Efficiency of replica exchange for a two-state system

1. The model

A molecule has two states, A and B. We want the equilibrium population of B at a temperature T₁, and we compare two ways of estimating it: one long run at T₁, or N shorter runs at temperatures T₁, …, T_N that swap their states. At each "Predict", write down your answer before reading on.

The derivation uses five premises.

(P1) Two-state kinetics. The state at temperature Tᵢ is sᵢ = 0 for A and sᵢ = 1 for B. The label i belongs to the temperature, whichever replica occupies it. The state jumps as a continuous-time Markov process, from A to B at rate k⁺ᵢ and from B to A at rate k⁻ᵢ. Both rates are positive and independent of the states at the other temperatures. The equilibrium populations of B and A are

pᵢ = k⁺ᵢ/(k⁺ᵢ + k⁻ᵢ),   qᵢ = 1 − pᵢ.   (1)

(P2) Swaps. Each pair of neighbouring temperatures i and i + 1 attempts to exchange its states at random times, at rate ν. The change (sᵢ, sᵢ₊₁) = (1, 0) → (0, 1) is accepted with the Metropolis probability min(1, rᵢ) and its reverse with min(1, 1/rᵢ), where rᵢ = qᵢpᵢ₊₁/(pᵢqᵢ₊₁). Exchanging equal states changes nothing.

(P3) Estimator. Every run starts in equilibrium. The estimate p_est of p₁ is the time average of s₁ over the run.

(P4) Cost. The cost is the simulated time summed over all temperatures, and swaps are free. An exchange run of length t therefore costs as much as a single run of length Nt.

(P5) Limits. We first take long runs, t → ∞, and then fast exchange, ν → ∞, at fixed N and fixed jump rates.

The efficiency is the factor by which exchange divides the variance at equal cost:

η = Var(p_est, single run of length Nt) / Var(p_est, exchange run of length t).   (2)

2. Counting transitions

Predict: how many transitions from A to B occur per unit time at Tᵢ? Is the number set by the sum of the two rates or by the sum of the two lifetimes?

The system is in A with probability qᵢ and leaves it at rate k⁺ᵢ. By (1), the resulting flux equals the reverse flux and can be written in four ways:

Jᵢ = qᵢk⁺ᵢ = pᵢk⁻ᵢ = pᵢqᵢ(k⁺ᵢ + k⁻ᵢ) = 1/(1/k⁺ᵢ + 1/k⁻ᵢ).   (3)

The last form is the reciprocal of the mean duration of a round trip, which consists of one stay in A and one stay in B. Counting both directions, a run of length t contains on average 2Jᵢt transitions at Tᵢ.

Predict: do swaps change the populations or the fluxes?

Write s = (s₁, …, s_N) for a configuration of the whole ladder, and consider the product distribution

ρ(s) = ρ₁(s₁) ρ₂(s₂) … ρ_N(s_N),   with ρᵢ(1) = pᵢ and ρᵢ(0) = qᵢ.   (4)

Jumps obey detailed balance with respect to ρ because qᵢk⁺ᵢ = pᵢk⁻ᵢ. A swap (1, 0) → (0, 1) multiplies ρ by rᵢ, and the ratio of its forward and backward rates is min(1, rᵢ)/min(1, 1/rᵢ) = rᵢ. Swaps therefore obey detailed balance too. Since jumps connect all configurations, ρ is the unique equilibrium distribution for every ν. Swaps thus leave each pᵢ and each Jᵢ unchanged, and p_est has mean p₁ in both kinds of run. Below, ⟨…⟩ denotes an equilibrium average.

3. The variance of a time average

Let δ = s₁ − p₁, and let C(u) = ⟨δ(0)δ(u)⟩ be its correlation function at time lag u. The variance of p_est is the double integral of C(|t′ − t″|) over the run, divided by t². Collecting the pairs of times with the same lag gives

Var(p_est) = (2/t) ∫₀ᵗ (1 − u/t) C(u) du.

For a connected Markov process with finitely many states and detailed balance, C is a finite sum of decaying exponentials. The term u/t then drops out of the integral as t → ∞, and

S ≡ lim t Var(p_est) = 2 ∫₀^∞ C(u) du.   (5)

We can find S without finding C. Define the generator L by its action on any function h of the configuration:

(Lh)(s) = Σ_s′ rate(s → s′) [h(s′) − h(s)].

The expected value of δ a time u after starting from s is (exp(Lu)δ)(s), which decays to zero. Let g be its integral over u from 0 to ∞. Because L exp(Lu)δ is the derivative of exp(Lu)δ with respect to u, Lg equals the final value minus the initial value, which is −δ. Also C(u) = ⟨δ exp(Lu)δ⟩. Hence

−Lg = δ,   S = 2⟨δg⟩.   (6)

Predict: what is S for a single run at T₁, written in terms of J₁?

With one temperature, Lδ equals k⁺₁ in state A and −k⁻₁ in state B. By (1), both cases read Lδ = −(k⁺₁ + k⁻₁)δ, so g = δ/(k⁺₁ + k⁻₁). With ⟨δ²⟩ = p₁q₁ and (3),

S_single = 2p₁q₁/(k⁺₁ + k⁻₁) = 2p₁²q₁²/J₁.   (7)

At a given population, the variance is inversely proportional to the number of transitions. If S_ex denotes the value of S for the exchange run, definition (2) becomes η = S_single/(N S_ex). It remains to find S_ex.

4. What survives fast exchange

Predict: which quantity is left unchanged by every swap, however often swaps occur?

It is the number of replicas in state B,

n = s₁ + … + s_N.

A swap rearranges the states along the ladder, whereas a jump changes n by one. To use this separation, write L = L_jump + νL_swap and expand g in powers of 1/ν.

The expansion needs a justification. With the condition ⟨g⟩ = 0, equation (6) is a finite linear system with a unique solution, so g is a rational function of ν by Cramer's rule. Detailed balance gives, for any h,

⟨h(−Lh)⟩ = ½ Σ_s Σ_s′ ρ(s) rate(s → s′) [h(s′) − h(s)]².   (8)

Raising ν cannot decrease this sum, so by the Rayleigh variational principle it cannot lower the slowest relaxation rate. The root mean square of g is at most that of δ divided by this rate, and so g stays bounded as ν grows. A bounded rational function has an expansion

g = g⁽⁰⁾ + g⁽¹⁾/ν + ….

Insert it in (6). The terms proportional to ν give L_swap g⁽⁰⁾ = 0. By (8), applied to the swaps alone, g⁽⁰⁾ then has the same value on any two configurations joined by a swap. Neighbour swaps connect all arrangements with the same n, so g⁽⁰⁾ is a function of n, which we call γ(n). The terms independent of ν give

−L_jump γ − L_swap g⁽¹⁾ = δ.   (9)

Predict: how can the unknown g⁽¹⁾ be removed from (9)?

Multiply by ρ(s) and sum over all configurations with a given n. Every swap joins two members of this set, and by detailed balance its forward and backward contributions cancel. The term in g⁽¹⁾ vanishes, leaving one equation for each n.

5. The equation for the count n

To carry out these sums, define Qᵢ(n) as the equilibrium probability that the N − 1 temperatures other than Tᵢ hold n replicas in state B. By (4), it is the coefficient of zⁿ in the product of the factors (qⱼ + pⱼz) over all j ≠ i. It is positive for n = 0, …, N − 1, vanishes for other n, and sums to 1.

Predict: what is the equilibrium flux from count n to count n + 1?

A jump at Tᵢ makes this step when sᵢ = 0 and the other temperatures hold n replicas in B. That situation has probability qᵢQᵢ(n), and the jump has rate k⁺ᵢ. Summing over temperatures and using (3),

F(n) = Σᵢ Jᵢ Qᵢ(n).   (10)

The reverse flux, from n + 1 to n, is Σᵢ pᵢk⁻ᵢQᵢ(n), which is the same. At the ends, F(−1) = F(N) = 0.

Put Δ(n) = γ(n + 1) − γ(n). Jumps upward from n carry the flux F(n) and change γ by Δ(n). Jumps downward carry the flux F(n − 1) and change γ by −Δ(n − 1). The weighted sum of the left side of (9) is therefore F(n − 1)Δ(n − 1) − F(n)Δ(n).

On the right side, split the configurations of count n according to s₁. Those with s₁ = 1 have total weight p₁Q₁(n − 1) and δ = q₁. Those with s₁ = 0 have total weight q₁Q₁(n) and δ = −p₁. Thus

sum of ρδ at fixed n = p₁q₁ [Q₁(n − 1) − Q₁(n)].   (11)

Equating the two sides gives, for n = 0, …, N,

F(n − 1)Δ(n − 1) − F(n)Δ(n) = p₁q₁ [Q₁(n − 1) − Q₁(n)].   (12)

Predict: both sides are differences of consecutive terms. What is F(n)Δ(n)?

At n = 0 the terms with argument −1 vanish, so F(0)Δ(0) = p₁q₁Q₁(0). Each further equation passes this equality on to the next n:

F(n)Δ(n) = p₁q₁Q₁(n),   n = 0, …, N − 1.   (13)

As ν → ∞, equation (6) gives S_ex = 2⟨δγ⟩. Use (11), and shift the summation index by one in its first term:

S_ex = 2p₁q₁ Σₙ [Q₁(n − 1) − Q₁(n)] γ(n) = 2p₁q₁ Σₙ Q₁(n)Δ(n).

The first sum runs from 0 to N. The second, like all sums over n from here on, runs from 0 to N − 1. Substituting Δ(n) from (13),

S_ex = 2p₁²q₁² Σₙ Q₁(n)²/F(n).   (14)

For N = 1 there is one term, with Q₁(0) = 1 and F(0) = J₁, and (14) reduces to (7).

6. The efficiency

Predict: what is the sum of F(n) over n, and how does it enter η?

Each Qᵢ sums to 1, so (10) sums to the total flux J_tot = Σᵢ Jᵢ. Introduce the weights wᵢ = Jᵢ/J_tot and the mixture

M(n) = Σᵢ wᵢQᵢ(n).

This is a probability distribution, and F(n) = J_tot M(n). Measure its difference from Q₁ by

χ² = Σₙ [Q₁(n) − M(n)]²/M(n) = Σₙ Q₁(n)²/M(n) − 1.   (15)

The second form follows on expanding the square, because Q₁ and M both sum to 1. Equation (14) now reads S_ex = 2p₁²q₁²(1 + χ²)/J_tot. Dividing (7) by N S_ex cancels the populations in the prefactor and gives the result

η = η₀/(1 + χ²),   (16)

η₀ = J_tot/(N J₁) = (1/N) Σᵢ (1/k⁺₁ + 1/k⁻₁)/(1/k⁺ᵢ + 1/k⁻ᵢ).   (17)

By (3), η₀ is the number of transitions per unit time, averaged over the ladder, relative to the number at T₁. Since χ² is a sum of non-negative terms, η ≤ η₀ under premises (P1) to (P5). The next section finds conditions under which the bound is reached.

7. When the efficiency equals the ratio of transition counts

Predict: if the rates differ from one temperature to the next but the populations are all equal, what is χ²?

The distributions Qᵢ depend on the rates through the populations. With equal populations they coincide, so M = Q₁ and χ² = 0. Then η = η₀ for every N.

For unequal populations, note that the mean of Qᵢ is Σⱼ pⱼ − pᵢ. The equality M = Q₁ requires equal means, and hence Σᵢ wᵢpᵢ = p₁. If p₁ is smaller than all the other populations, or larger than all of them, this condition fails and η < η₀.

Predict: Q₁ and Qᵢ count the same replicas except for one. What happens to χ² as the ladder gets more temperatures?

We show that it tends to zero. Take N ≥ 3, and suppose that every pⱼ lies between ε and 1 − ε, with ε > 0 independent of N. Let D be the largest value of |pᵢ − p₁|.

First, the function 1/x is convex, so Jensen's inequality gives 1/M(n) ≤ Σᵢ wᵢ/Qᵢ(n). Inserting this in (15),

χ² ≤ Σᵢ wᵢχᵢ²,   where χᵢ² = Σₙ [Q₁(n) − Qᵢ(n)]²/Qᵢ(n).

The term with i = 1 vanishes.

Second, for i ≠ 1 let Y(n) be the distribution of the count at the N − 2 temperatures other than T₁ and Tᵢ. Adding back one temperature at a time gives

Q₁(n) = qᵢY(n) + pᵢY(n − 1),
Qᵢ(n) = q₁Y(n) + p₁Y(n − 1).

Their difference is (pᵢ − p₁)[Y(n − 1) − Y(n)]. The denominator of χᵢ² obeys

Qᵢ(n) ≥ ε[Y(n) + Y(n − 1)] ≥ ε|Y(n) − Y(n − 1)|.

Consequently χᵢ² ≤ (D²/ε) Σₙ |Y(n) − Y(n − 1)|. The distribution of a sum of independent variables with values 0 and 1 is log-concave, by Newton's inequalities. It therefore rises from zero to its maximum Y_max and then falls to zero, so the sum of absolute differences is 2Y_max.

Third, we bound Y_max by Fourier inversion. The characteristic function of sⱼ has the squared modulus

(qⱼ + pⱼ cos θ)² + (pⱼ sin θ)² = 1 − 4pⱼqⱼ sin²(θ/2).

Use 1 − x ≤ exp(−x), and |sin(θ/2)| ≥ |θ|/π for |θ| ≤ π. The modulus is then at most exp(−2pⱼqⱼθ²/π²). Characteristic functions of independent variables multiply, so that of Y has modulus at most exp(−2Vθ²/π²), where V is the sum of pⱼqⱼ over the N − 2 temperatures. Extending the inversion integral from the interval (−π, π) to the whole real line gives

Y_max ≤ (1/(2π)) ∫ exp(−2Vθ²/π²) dθ = ½ √(π/2)/√V.

Finally, V ≥ (N − 2)ε(1 − ε), and the weights wᵢ sum to 1. Combining the three steps,

χ² ≤ (D²/ε) √(π/[2(N − 2)ε(1 − ε)]).   (18)

Thus η/η₀ → 1 as N → ∞, with the fast-exchange limit taken first at each N. At fixed N and ε, the same holds as D → 0. In these limits the variance at equal cost is divided by the ratio of transition counts (17).

Predict: does every added temperature improve η₀?

It does not. By (17), η₀ is the mean of the Jᵢ divided by J₁, so a new temperature raises it precisely when its flux exceeds the mean of those already present. Because η ≤ η₀, a gain over the single run requires this mean to exceed J₁. If all temperatures have the same pair of rates, then η = η₀ = 1: the N-fold number of transitions is paid for by the N-fold cost.

8. Illustration: gauche–trans isomerisation of n-butane

Model the torsion about the central carbon–carbon bond by one trans well, state A, and two equivalent gauche wells, which together form state B. Both gauche wells return to trans at the same rate, so their union obeys (P1). Assume a gauche energy E_g = 3 kJ/mol and a barrier E_b = 14 kJ/mol, both measured from the trans well. Assume also a temperature-independent prefactor k₀ = 2 ps⁻¹ for each barrier crossing. The results below belong to this model with its assumed parameters.

With R the molar gas constant, and two routes out of the trans well, the model rates are

k⁺ᵢ = 2k₀ exp(−E_b/(RTᵢ)),   k⁻ᵢ = k₀ exp(−(E_b − E_g)/(RTᵢ)).

Take N = 4 temperatures. Equations (1) and (3) give:

i | Tᵢ (K) | k⁺ᵢ (ns⁻¹) | k⁻ᵢ (ns⁻¹) | pᵢ | Jᵢ (ns⁻¹) | Jᵢ/J₁
1 | 300 | 14.6 | 24.3 | 0.375 | 9.12 | 1
2 | 400 | 59.4 | 73.2 | 0.448 | 32.8 | 3.59
3 | 500 | 138 | 142 | 0.493 | 69.9 | 7.66
4 | 600 | 242 | 221 | 0.523 | 115 | 12.6

Predict: read η₀ from the table. Will η equal it or lie below it?

The mean of the last column is η₀ = 6.22. The gauche population at T₁ is the smallest of the four, so by Section 7 the efficiency lies below η₀. The two distributions that fix the difference are:

n | Q₁(n) | M(n)
0 | 0.1336 | 0.1666
1 | 0.3846 | 0.4124
2 | 0.3664 | 0.3333
3 | 0.1155 | 0.0877

Equation (15) gives χ² = 0.0205, and (16) gives η = 6.10. Counting transitions thus overstates the fast-exchange efficiency of this ladder by 2.0 percent.

The approach to fast exchange follows from solving (6) directly on all 16 configurations at finite ν. For assumed attempt rates of 0.1, 1 and 10 ps⁻¹, the ratio S_single/(N S_ex) is 0.651, 2.33 and 5.14, rising toward the limit 6.10.

The attempt rate ν runs from slow to fast exchange in the plot of S_single/(N S_ex), with the four temperatures and their jump rates held fixed. With rare swaps the ratio is near 1/N, worse than the single run, because the other temperatures add cost but hardly affect the state at T₁. With frequent swaps it levels off at the limit η = 6.10 given by (16), just below the ratio of transition counts η₀ = 6.22.

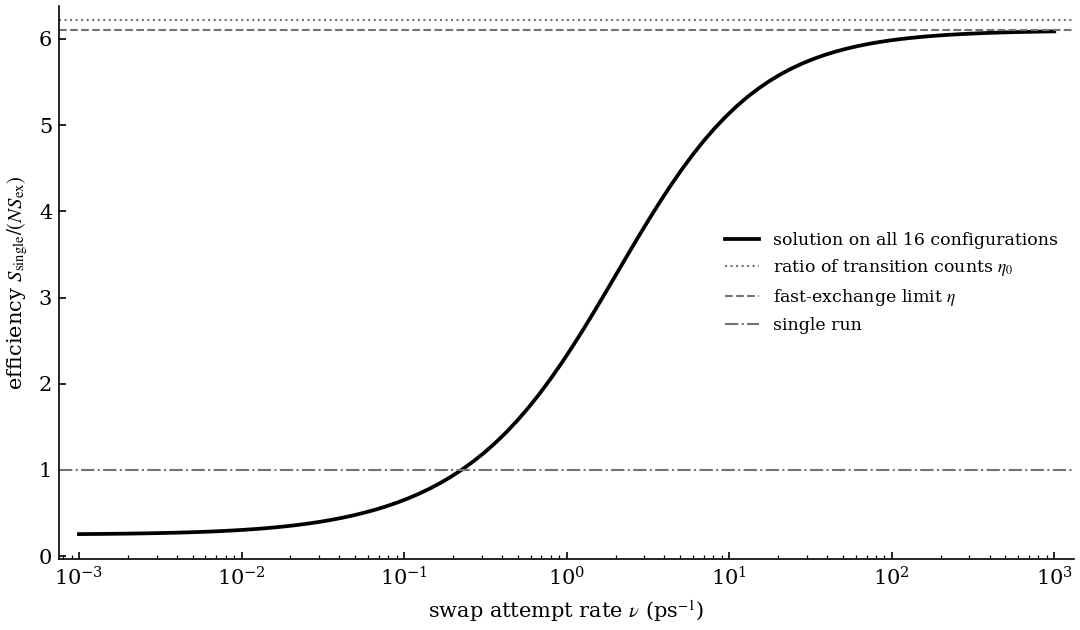

Predict: by what factor does fast exchange reduce the standard error of the gauche population at equal cost?

The standard error is the square root of the variance, so the factor is √η = 2.47. Equations (7) and (14) give S_single = 12.0 ps and S_ex = 0.494 ps. In the long-run form (5), a single run of 40 ns at 300 K estimates p₁ = 0.375 with a standard error of 0.0174. Four rapidly exchanging replicas of 10 ns each, at the same total cost, estimate it with a standard error of 0.00703.